ZERO FAILURES IN A NEUTRON BEAM: WHAT SIX β-Ga₂O₃ DIODES SAY ABOUT THE FIELD FAILURE RATE

1. Data and question

Six prototype β-Ga₂O₃ diodes stand one behind another in a spallation beam. Each sits on the front face of its own board, and the six boards are identical. All diodes are held at the same reverse bias and temperature. None fails.

Three fluence monitors are read at the end of the run. The values below are made for this exercise and rounded as data are.

Monitor a, in front of board 1: F_a = 2.40 × 10⁹ cm⁻²
Monitor m, between boards 3 and 4: F_m = 2.13 × 10⁹ cm⁻²
Monitor b, behind board 6: F_b = 1.86 × 10⁹ cm⁻²
Field neutron flux: φ = 14 cm⁻² h⁻¹

Standard relative uncertainties, also made for the exercise:

Calibration shared by the three monitors: u_c = 6 %
Separate reading error of each monitor, rounding included: u_r = 2 %
Field flux: u_φ = 10 %

Wanted: the transmission t of one board, the total exposure S of the diodes, and upper bounds at confidence C = 95 % on the failure cross section σ and on the field failure rate λ per device. How do the errors of the data enter?

2. Premises

- Beam and field have the same spectral shape s(E). Fluence and flux count neutrons above the same cutoff energy, and s(E) is normalised to 1 above it.
- Each board weakens the beam by the same factor t at all energies. The monitors do not weaken it.
- The diodes fail independently and share one energy-dependent cross section σ(E). Earlier neutrons do not change it.
- Bias and temperature in the field equal those in the beam.

Define σ = ∫ σ(E) s(E) dE over all energies where σ(E) is nonzero. The field rate is then ∫ σ(E) φ s(E) dE, so

λ = σφ.

The unknown σ carries over from beam to field because s(E) is shared.

3. Chance of no failure

Cut the fluence F of one diode into n equal slices. For large n, a working diode fails within a slice with probability σF/n. Surviving all slices has the probability

(1 − σF/n)ⁿ → exp(−σF) as n → ∞.

For independent diodes the probabilities multiply:

P₀ = exp(−σS), S = F₁ + F₂ + … + F₆.

This is the Poisson probability of zero events at mean σS. The test enters through the sum of the fluences. For N diodes with equal fluence F, S = NF.

4. Exposure from the monitors

After s boards the fluence is proportional to tˢ. Write t = exp(−μ) and measure position from the middle monitor:

ln F(s) = A − μ(s − 3).

Here and below, the logarithm of a fluence means that of its number in cm⁻². The monitors sit at s = 0, 3, 6 and the diodes at s = 0, 1, …, 5.

Three readings meet two unknowns. The separate errors have equal relative size, so the logarithms get equal weights. Least squares minimises

(ln F_a − A − 3μ)² + (ln F_m − A)² + (ln F_b − A + 3μ)².

Setting the derivatives with respect to A and μ to zero gives

A = (ln F_a + ln F_m + ln F_b)/3,
μ = (ln F_a − ln F_b)/6.

With G = exp(A) cm⁻² = (F_a F_m F_b)^(1/3), the readings yield

G = 2.12 × 10⁹ cm⁻²,
μ = 0.0425,
t = 0.9584.

Consistency check. The law requires ln F_m = (ln F_a + ln F_b)/2. The data miss this by 0.81 %. The standard deviation expected for the difference is u_r √(1 + 1/4 + 1/4) = u_r √(3/2) = 2.4 %. The mismatch is smaller than that.

Summing over the diodes is a geometric series:

S = G Σ exp(−μ(s − 3)) = G exp(3μ) (1 − t⁶)/(1 − t), s = 0 … 5.

Result: S = 1.30 × 10¹⁰ cm⁻². The mean fluence per diode is F̄ = S/6 = 2.17 × 10⁹ cm⁻².

5. The bound

The probability P₀ falls as σ grows. Define σ_U as the value at which zero failures have probability 1 − C:

exp(−σ_U S) = 1 − C.

With L = −ln(1 − C),

σ_U = L/S,
λ_U = φL/S = −φ ln(1 − C)/(N F̄).

Meaning: any σ above σ_U would leave all six diodes alive with a probability below 5 %. It does not mean that σ itself has a 95 % probability of lying below σ_U; such a statement would need a prior distribution for σ.

There is no positive lower bound. The likelihood exp(−σS) is largest at σ = 0, and every σ from 0 to σ_U gives zero failures with probability at least 1 − C.

One FIT is one failure in B = 10⁹ device-hours. With φ per hour, λ_U is per hour and its value in FIT is Bλ_U.

Numbers:
L = 3.00
σ_U = 2.30 × 10⁻¹⁰ cm²
λ_U = 3.22 × 10⁻⁹ h⁻¹ = 3.22 FIT

6. How the data errors carry through

Take all errors as independent, with zero mean, and work to first order in them.

Shared calibration error. It shifts the three logarithms equally. Hence A shifts by the same amount and μ stays put. Its contribution to the variance of ln S is u_c².

Separate reading errors. From the formulas for A and μ:

var A = 3u_r²/9 = u_r²/3,
var μ = 2u_r²/36 = u_r²/18.

Their covariance is zero: the errors of F_a and F_b enter A with equal signs and μ with opposite signs.

The sensitivity of ln S to A is 1. For μ, differentiate the sum:

∂ ln S/∂μ = 3 − ⟨s⟩ = D,
⟨s⟩ = Σ s tˢ / Σ tˢ, s = 0 … 5.

Here ⟨s⟩ is the fluence-weighted mean number of boards in front of a diode. The data give ⟨s⟩ = 2.38 and D = 0.624.

In terms of the readings:

δ ln S = (1/3 + D/6) δ ln F_a + (1/3) δ ln F_m + (1/3 − D/6) δ ln F_b.

The three coefficients are 0.437, 0.333 and 0.229. They add to 1, as a common factor in the readings demands.

Adding the variances:

u_S² = u_c² + u_r² (1/3 + D²/18).

Since ln λ_U = ln φ + ln L − ln S, and L is fixed by the chosen C,

u² = u_S² + u_φ².

Numbers:
u(t) = t u_r/√18 = 0.0045
u_S = 6.12 %, which is also the relative uncertainty of σ_U
u = 11.7 %, the relative uncertainty of λ_U

Shares of u²:
Field flux: 72.8 %
Shared calibration: 26.2 %
Separate readings: 1.03 %

The flux uncertainty exceeds that of the whole exposure. The shared calibration drops out of t but passes in full into S.

7. A bound that includes these errors

The number u tells how far the computed bound may move. To obtain one bound that allows for this, average the chance of zero failures over the errors.

Let S and φ now denote the values computed or read. Let the true ratio of exposure to flux be g S/φ. Model g by a gamma distribution with mean 1 and variance u². With κ = 1/u² its density is

p(g) = κ^κ g^(κ−1) exp(−κg)/Γ(κ), g > 0.

For a true field rate λ, the chance of no failure in the beam is exp(−gy), with y = λS/φ. Averaging exp(−gy) gives

∫ p(g) exp(−gy) dg = [κ/(κ + y)]^κ = (1 + u²y)^(−1/u²).

Set this equal to 1 − C and solve:

y* = [(1 − C)^(−u²) − 1]/u² = [exp(u²L) − 1]/u².

The corresponding rate is λ* = φy*/S. For small u,

y* = L + u²L²/2 + …

The first-order spread u moves a computed bound up or down. The average moves it upward, since exp(x) − 1 > x for x > 0. The leading relative shift is u²L/2, quadratic in u.

Averaging the chance of zero failures over the data errors replaces λ_U by λ*, plotted here against the flux uncertainty u_φ for C = 95 %, with S, φ, u_c = 6 % and u_r = 2 % held fixed. At the exercise value u_φ = 10 % the leading shift nearly coincides with the full average, and both lie only slightly above λ_U. For larger u_φ the bound λ* climbs ever more steeply, and the leading shift alone falls short of it.

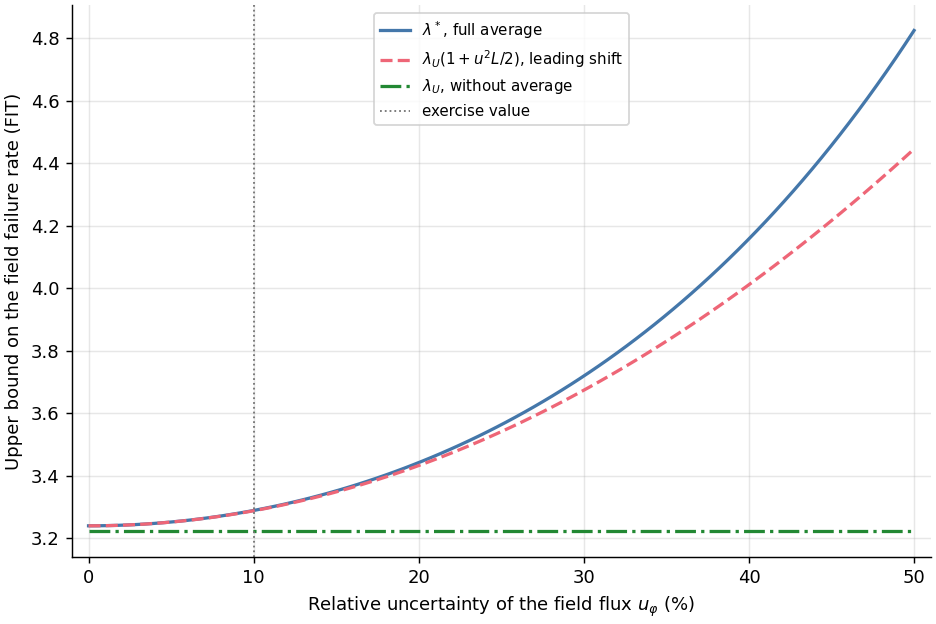

Here y* = 3.058, against L = 2.996. The bound rises by 2.1 %.

Bounds for three confidence levels, without and with the average:

C = 60 %: 0.985 FIT; 0.992 FIT
C = 90 %: 2.48 FIT; 2.52 FIT
C = 95 %: 3.22 FIT; 3.29 FIT

8. Answer to the inverse problem

Board transmission: t = 0.9584 ± 0.0045
Exposure: S = 1.30 × 10¹⁰ cm⁻², with relative uncertainty 6.1 %
Cross section: σ ≤ 2.30 × 10⁻¹⁰ cm² at C = 95 %, for the computed S
Field rate: λ ≤ 3.22 FIT at C = 95 %, for the computed S and the read φ
Field rate with data errors averaged in: λ ≤ 3.29 FIT at C = 95 %

These results follow from the exercise data, the premises of section 2, the error assumptions of section 6 and, for the bound with data errors averaged in, the gamma model of section 7.

9. Problems with solutions

Problem 1. Someone assigns the front reading F_a to all six diodes. What happens to the bound?

Solution. The exposure becomes 6F_a = 1.44 × 10¹⁰ cm⁻², which is larger than S. The claimed bound is φL/(6F_a), or 2.91 FIT. It is too low by the factor S/(6F_a) = 0.904.

Problem 2. A later calibration shows that all three monitors read 5 % too high. Correct t and λ_U.

Solution. Each true fluence is its reading divided by 1 + h, with h = 5 %. The ratio F_a/F_b is unchanged, so t is unchanged. S is divided by 1 + h, and λ_U is multiplied by it: 3.38 FIT.

Problem 3. The goal is a bound of 1 FIT at C = 95 %, without the average of section 7. How many diodes, each with the mean fluence F̄, must survive in total?

Solution. From λ_U = φL/S, the needed exposure is S = BφL/(1 FIT) = 4.19 × 10¹⁰ cm⁻². Division by F̄ gives 19.3. The next whole number is 20 diodes, the first six included, with no failure among them.

Problem 4. The diodes have different cross sections σ_j. What does the test bound?

Solution. The chance of no failure is exp(−Σ σ_j F_j). Define the fluence-weighted mean σ_w = Σ σ_j F_j / S. Then P₀ = exp(−σ_w S), and the same steps give the upper bound L/S for σ_w. An individual σ_j obeys σ_j F_j ≤ σ_w S, so its bound from the same condition is L/F_j, which is weaker than L/S because F_j < S.